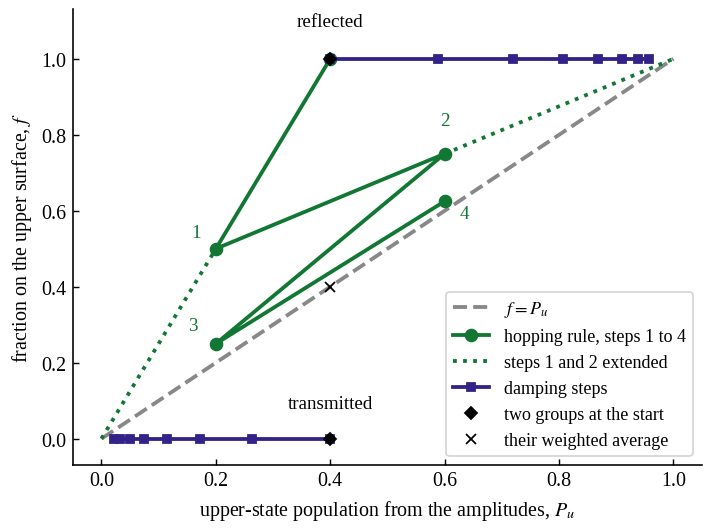

In surface hopping, a trajectory describes its electrons twice. It carries amplitudes, which give an upper-state population $P_u$, and a label naming the one surface it moves on. For a group of trajectories sharing the same amplitudes, $f$ is the fraction labelled "upper". The populations here are chosen for illustration, and the groups are large enough to ignore chance.

**The dashed line.** Here the two descriptions agree. That is consistency; it doesn't guarantee that the common value is correct.

**The black marks.** A swarm has split into a transmitted group, all on the lower surface, and a reflected group, all on the upper. Both keep the same mixed amplitudes, so the diamonds share one $P_u$ but sit far from the line, on opposite sides. Their weighted average, the cross, lies exactly on it. Its height is the reflected group's share of the swarm.

**The green path.** Let the reflected group meet the coupling region again, where $P_u$ changes. The hopping rule moves as few trajectories as possible. When $P_u$ falls, upper trajectories leave in proportion, so $f/P_u$ stays fixed: the point slides along a ray towards $(0,0)$. When $P_u$ rises, the lower surface empties in proportion, and the point slides towards $(1,1)$. The dotted extensions show both targets.

Each ray closes in on the dashed line as it nears its corner. Compare points 1 and 3: they have the same $P_u$, but different heights. The fraction $f$ therefore depends on the path taken, and the vertical distance to the line shrinks at every step.

**What happens to the average?** The transmitted group is elsewhere, with no coupling to change it, and stays at its diamond. With weights 0.6 and 0.4, and point 4 read as $(0.6,\,0.62)$, the swarm now has

$$
\langle P_u\rangle=0.6(0.4)+0.4(0.6)=0.48,\qquad
\langle f\rangle=0.6(0)+0.4(0.62)\approx0.25.
$$

Mark that point: it is well below the line. One group improved, the other didn't change, and the average got worse, because the two errors no longer cancel.

**The blue squares.** Damping shrinks the amplitude of the inactive state and leaves the label alone, so the squares move horizontally, in opposite directions. Their spacing narrows because each step multiplies the remaining distance to the corner by a constant factor. On the lower row the first step takes $P_u$ from 0.40 to about 0.26, a factor of roughly 0.65.

Both rows head for places where the dashed line ends. From the upper corner, the hopping rule's ray towards $(0,0)$ *is* the dashed line. A fully damped reflected group can therefore return to the coupling region and, under the hopping rule alone, remain consistent without help from the other group.